# Separating T², T³ and T⁵ resistivity in a palladium model

## Problem

A model of palladium has light s electrons that carry the current and a heavy d band that receives scattered electrons. Made-up resistivity readings, with the temperature-independent residual part already subtracted, are:

| Temperature (K) | Thermal resistivity (pΩ m) |
|---|---|
| 10 | $r_1=$ 45.2 |
| 20 | $r_2=$ 246.4 |
| 30 | $r_3=$ 723.6 |

**Elastic data.** The compiled room-temperature values for fcc Pd (Blaschke) are $C_{11}=$ 227.1 GPa, $C_{12}=$ 176.04 GPa and $C_{44}=$ 71.73 GPa. The model keeps them fixed at all temperatures.

**Other data.** The atomic mass is 106.42 amu. Assumed model parameters are:

- mass density $\mu=$ 12 g/cm³
- Fermi wavevectors $k_s=$ 9 nm⁻¹ and $k_d=$ 8.9 nm⁻¹
- band masses $m_s=$ 1 $m_e$ and $m_d=$ 5 $m_e$

**Tasks.**

1. Derive the resistivity caused by phonon-induced s–d transitions.
2. Separate the readings into $T^2$, $T^3$ and $T^5$ parts.
3. From the $T^3$ part, find the s–d coupling energy $D$, the s–d resistivity at 300 K, and its ratio to the pure $T^3$ law at 0.5 K.

## Premises

- Both Fermi surfaces are concentric spheres with parabolic bands.
- The s distribution is a rigidly shifted Fermi sphere. The d carriers and the phonons stay in equilibrium, and the d current is left out.
- Longitudinal phonons obey $\omega=sq$ up to the Debye wavevector $q_D$. Umklapp is left out.
- The squared matrix element is $|M_q|^2=D^2\hbar q/(2\mu sV)$ in a crystal of volume $V$.
- Phonon energies enter the occupation factors, while initial and final wavevectors are placed on the Fermi spheres.

Throughout, $e>0$, $x=\hbar\omega/k_BT$, and

$$J_n(y)=\int_0^y\frac{x^n\,dx}{(e^x-1)(1-e^{-x})}.$$

## Step 1. How much current does one transition destroy?

**Predict:** an s electron absorbs a phonon of small $q$ and lands in the d band. Does its contribution to the loss of current carry a small-angle factor?

It does not. Shifting the s sphere by a drift velocity $\mathbf u$ gives each s state the deviation $\phi_{\mathbf k}=\hbar\mathbf k\cdot\mathbf u$, while $\phi=0$ in the d band. Let $P_{\mathbf k\mathbf k'}$ be the equilibrium transition rate, occupation factors included. By detailed balance, the linearised net flow from $\mathbf k$ to $\mathbf k'$ is

$$P_{\mathbf k\mathbf k'}\,\frac{\phi_{\mathbf k}-\phi_{\mathbf k'}}{k_BT}=P_{\mathbf k\mathbf k'}\,\frac{\phi_{\mathbf k}}{k_BT}.$$

The whole s momentum $\hbar\mathbf k$ is lost, whatever the value of $q$. Summing over the s sphere gives a momentum loss per volume $n_sm_s\mathbf u/\tau$, with

$$\frac1\tau=\frac1{k_BT}\int d\varepsilon\sum_{\mathbf k'}P_{\mathbf k\mathbf k'},\qquad n_s=\frac{k_s^3}{3\pi^2}.$$

Balancing this loss against the force density $n_seE$, with current density $n_seu$, gives $\rho_{sd}=m_s/(n_se^2\tau)$.

## Step 2. Integrate over electron energy

Absorption carries the phonon factor $N=1/(e^x-1)$ and emission carries $N+1=1/(1-e^{-x})$. With the Fermi function $f$,

$$\int f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]\,d\varepsilon=\frac{\hbar\omega}{1-e^{-x}},\qquad
\int f(\varepsilon)[1-f(\varepsilon-\hbar\omega)]\,d\varepsilon=\frac{\hbar\omega}{e^x-1}.$$

**Predict:** which process contributes more to $1/\tau$?

They contribute equally. Each product is $\hbar\omega/[(e^x-1)(1-e^{-x})]$. After division by $k_BT$, the two together give $2x/[(e^x-1)(1-e^{-x})]$.

## Step 3. Sum over the d sphere

Let $\alpha$ be the angle between $\mathbf k$ and $\mathbf k'$. Then $q^2=k_s^2+k_d^2-2k_sk_d\cos\alpha$, so an element of the d sphere satisfies $k_d\,|d\cos\alpha|=q\,dq/k_s$. The sum over final states becomes

$$\sum_{\mathbf k'}\delta(\varepsilon_{\mathbf k'}-\varepsilon_F)\,(\ldots)=\frac{V m_d}{4\pi^2\hbar^2k_s}\int q\,dq\,(\ldots).$$

The lower limit is $q_{\min}=|k_s-k_d|$, the shortest wavevector that joins the two spheres. The upper limit is the smaller of $k_s+k_d$ and $q_D$. Here $k_s+k_d=$ 17.9 nm⁻¹ and $q_D=$ 15.9 nm⁻¹ (computed in Step 6), so the limit is $q_D$.

Multiplying by $(2\pi/\hbar)|M_q|^2$ and the factor from Step 2 gives

$$\frac1\tau=\frac{m_dD^2}{2\pi\hbar^2k_s\mu s}\int_{q_{\min}}^{q_D}\frac{q^2\,x\,dq}{(e^x-1)(1-e^{-x})}.$$

**Predict:** substitute $q=k_BTx/(\hbar s)$. Which power of $T$ comes out?

The factor $q^2dq$ supplies $T^3$. With $\Theta=\hbar sq_D/k_B$ and $\Theta_{\min}=\hbar s|k_s-k_d|/k_B$,

$$\boxed{\rho_{sd}=K\left(\frac T\Theta\right)^3\left[J_3\!\left(\frac\Theta T\right)-J_3\!\left(\frac{\Theta_{\min}}T\right)\right]},\qquad
K=\frac{m_sm_dD^2q_D^3}{2\pi n_se^2\hbar^2k_s\mu s}.$$

## Step 4. Read off the three regimes

- **$T\gg\Theta$:** the integrand of $J_3$ tends to $x$, so $\rho_{sd}\to K\,\dfrac{T}{2\Theta}\left(1-\dfrac{\Theta_{\min}^2}{\Theta^2}\right)$, which is linear in $T$.
- **$\Theta_{\min}\ll T\ll\Theta$:** the bracket tends to $J_3(\infty)=6\zeta(3)=$ 7.212, so $\rho_{sd}\to 6\zeta(3)K(T/\Theta)^3$.
- **$T\ll\Theta_{\min}$:** the integrand tends to $x^3e^{-x}$. With $y=\Theta_{\min}/T$ and $\Theta\gg\Theta_{\min}$, the bracket tends to $(y^3+3y^2+6y+6)e^{-y}$, which is exponentially small.

## Step 5. Where do T² and T⁵ come from?

**Predict:** if the electron stays in the s band, what changes in Step 1?

Now $\phi_{\mathbf k'}\neq0$. Symmetrising the momentum loss between the two states inserts the factor $q^2/(2k_s^2)=1-\cos\alpha$. Two more powers of $q$ give two more powers of $T$:

$$\rho_{ss}\propto T^5J_5(\Theta/T),\qquad J_5(\infty)=120\,\zeta(5).$$

For collisions of s electrons with d carriers, take a constant matrix element and constant densities of states. Energy conservation leaves three free energies, each scaling as $k_BT$. The prefactor $1/k_BT$ removes one power, so this part varies as $T^2$.

For one common shifted sphere the momentum losses add, and so do the resistivities.

## Step 6. Evaluate the two temperatures

The longitudinal stiffness along a unit vector $\mathbf n$ is $C_{11}\sum_i n_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2$. Over all directions the two sums average to 3/5 and 1/5. The model takes its single sound speed from the averaged stiffness:

$$C_L=\frac{3C_{11}+2C_{12}+4C_{44}}5=\text{264 GPa},\qquad s=\sqrt{C_L/\mu}=\text{4690 m/s}.$$

With atomic density $n_a$ equal to $\mu$ divided by the atomic mass, $q_D=(6\pi^2n_a)^{1/3}=$ 15.9 nm⁻¹. Hence

$$\Theta=\text{570 K},\qquad\Theta_{\min}=\text{3.58 K}.$$

All three readings lie between these temperatures.

## Step 7. Separate the readings by hand

Let $a$, $b$ and $c$ be the $T^2$, $T^3$ and $T^5$ parts at $T_1=$ 10 K. The temperatures stand in the ratio 1 : 2 : 3. Dividing each reading by the square of its relative temperature gives

$$a+b+c=r_1,\qquad a+2b+8c=\frac{r_2}4,\qquad a+3b+27c=\frac{r_3}9.$$

**Predict:** which combination removes both $a$ and $b$?

The second difference does:

$$c=\frac1{12}\left(r_1-\frac{r_2}2+\frac{r_3}9\right),\qquad b=\frac{r_2}4-r_1-7c,\qquad a=r_1-b-c.$$

The results are $a=$ 30 pΩ m, $b=$ 15 pΩ m and $c=$ 0.200 pΩ m.

## Step 8. Replace the pure powers by the full functions

Multiply the $T^3$ column by $[J_3(\Theta/T)-J_3(\Theta_{\min}/T)]/J_3(\infty)$ and the $T^5$ column by $J_5(\Theta/T)/J_5(\infty)$. Solving the three equations again gives the coefficients

- $A=$ 0.302 pΩ m K⁻²
- $B=$ 0.0149 pΩ m K⁻³
- $C=$ 2.04 × 10⁻⁶ pΩ m K⁻⁵

The change in $B$ from the pure-power fit is −0.61 %. The separated parts, in pΩ m, are:

| $T$ (K) | electron–electron | s–d phonon | s–s phonon |
|---|---|---|---|
| 10 | 30.2 | 14.8 | 0.2 |
| 20 | 120.9 | 119.0 | 6.5 |
| 30 | 272.0 | 402.1 | 49.5 |

**Predict:** suppose $r_2$ alone is raised by 1 %. Which part suffers most, relative to its size?

In the hand solution, a change $\delta r_2$ shifts $c$ by $-\delta r_2/24$, $b$ by $13\,\delta r_2/24$ and $a$ by $-\delta r_2/2$. The relative changes are −51 % for $c$, 8.9 % for $b$ and −4.1 % for $a$. The $T^5$ part suffers most.

## Step 9. Use the T³ coefficient

The strength of the s–d channel is

$$K=\frac{B\,\Theta^3}{6\zeta(3)}=\text{382 nΩ m}.$$

**Coupling energy.** Solving the expression for $K$ gives

$$D=\sqrt{\frac{2\pi K n_se^2\hbar^2k_s\mu s}{m_sm_dq_D^3}}=\text{4.47 eV}.$$

**At 300 K.** The full boxed formula gives $\rho_{sd}=$ 87.2 nΩ m.

**At 0.5 K.** Here $y=\Theta_{\min}/T=$ 7.17. The low-temperature form of Step 4, divided by $6\zeta(3)$, gives the ratio to the pure $T^3$ law:

$$\frac{(y^3+3y^2+6y+6)e^{-y}}{6\zeta(3)}=\text{0.0612}.$$

The gap between the two Fermi spheres has frozen out the remaining part of the $T^3$ resistivity. These values belong to the model with its assumed parameters and made-up readings.

Temperature $T$ is varied along the horizontal axis, and the curve gives the boxed $\rho_{sd}$ divided by the pure law $6\zeta(3)K(T/\Theta)^3$, with $\Theta_{\min}=$ 3.58 K and $\Theta=$ 570 K held fixed. The ratio stays close to 1 only between these two temperatures. It drops towards zero on the cold side, where the gap between the spheres freezes out the scattering, and falls again on the warm side, already well below $\Theta$, as the resistivity goes over to its linear law.

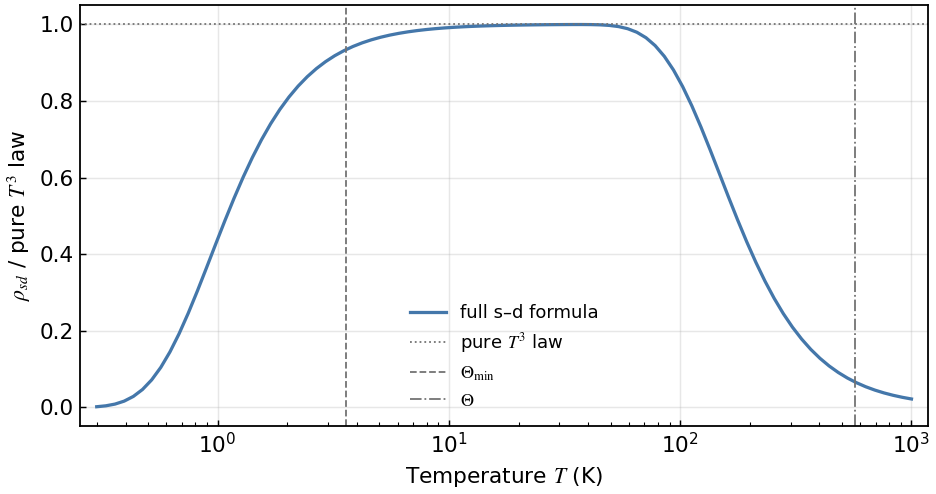

